# Fluorine yield of stepwise NF₃ dissociation

**Result.** Let $Y$ be the number of F atoms released per fed NF₃ molecule in the chain NF₃ → NF₂ → NF → N. Then

$$Y=a_1+a_1a_2+a_1a_2a_3,\qquad a_i=\frac{x_i}{1+x_i},\qquad x_i=k_i n_e t .$$

**Premises.** The source is in steady state and ideally stirred, so the outlet has the composition of the interior. Volume flow $Q$ is the same at inlet and outlet, and $t=V/Q$ for source volume $V$. Each electron-impact step $i$ has rate constant $k_i$ at electron density $n_e$ and releases one F atom. There is no recombination, no other reaction, and the feed carries fluorine as NF₃ alone.

**Model setting.** The assumed values are $k_1$ = 10⁻¹⁰ cm³/s, $n_e$ = 10¹² cm⁻³, $t$ = 10 ms and $k_3/k_1$ = 1. NF₂ dissociates faster than NF₃ by the given factor $k_2/k_1$ = 10. Hence $a_1$ = 0.500, $a_2$ = 0.909 and $a_3$ = 0.500.

## Wrong attempt

*This argument is wrong.*

1. The converted fraction of NF₃ is $a_1$.
2. NF₂ dissociates faster than NF₃, so every converted NF₃ gives up all three F atoms.
3. Therefore $Y_\text{wrong}=3a_1$, which is 1.50 in the model setting.

## Symptom

Let $n_j$ be the number of NF$_j$ molecules leaving per fed NF₃. The feed brings in 3 F atoms per NF₃. With $n_3=1-a_1$, the wrong yield gives an outlet total of

$$3a_1+3n_3+2n_2+n_1=3+2n_2+n_1 .$$

This exceeds 3 whenever NF₂ or NF leaves the source. In the model setting the total is 3.32 F atoms per fed NF₃.

## Faulty line

Line 2 is at fault. A larger $k_2$ raises $a_2$, but at finite $x_2$ a fraction $1-a_2$ of the NF₂ formed leaves before it dissociates. The line also ignores $k_3$, which governs the last F atom.

## Mended derivation

Divide each steady-state balance by the NF₃ feed rate. Outflow then contributes $n_j$, and dissociation step $i$ contributes $x_i$ times the amount of its reactant:

$$\begin{aligned}
1&=(1+x_1)n_3,\\
x_1n_3&=(1+x_2)n_2,\\
x_2n_2&=(1+x_3)n_1 .
\end{aligned}$$

Solving from the top gives

$$n_3=1-a_1,\qquad n_2=a_1(1-a_2),\qquad n_1=a_1a_2(1-a_3).$$

The three steps therefore release

$$x_1n_3=a_1,\qquad x_2n_2=a_1a_2,\qquad x_3n_1=a_1a_2a_3$$

F atoms per fed NF₃. Their sum is the stated $Y$. The fluorine count now closes: $Y+3n_3+2n_2+n_1=3$.

## Size of the error

Subtracting the two yields gives

$$Y_\text{wrong}-Y=2a_1(1-a_2)+a_1a_2(1-a_3)=2n_2+n_1,$$

which is the surplus fluorine found in the symptom. Relative to the correct yield,

$$\frac{Y_\text{wrong}}{Y}-1=\frac{3}{1+a_2+a_2a_3}-1 .$$

| Model setting | F atoms per fed NF₃ |
|---|---:|
| Wrong yield | 1.50 |
| Correct yield | 1.18 |
| Surplus | 0.318 |

The wrong yield is too high by 26.9 %.

At the same $a_2$, this error depends on $k_3$: it falls from 57.1 % at $k_3=0$ towards 6.45 % as $k_3\to\infty$. The fast NF₂ step alone thus does not justify the factor of three.

The fall of the relative error with $k_3$ at the same $a_2$ is plotted against $k_3/k_1$, with $x_1$ = 1 and $x_2$ = 10 held fixed. Most of the fall between the two limits lies between $k_3=k_1/10$ and $k_3=10k_1$. Even the upper limit of $k_3$ leaves an error, because some NF₂ still leaves the source undissociated.

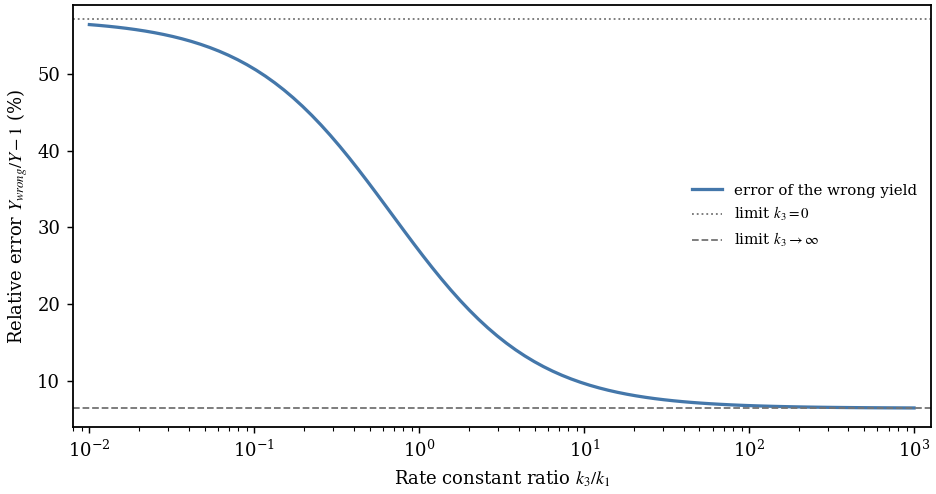

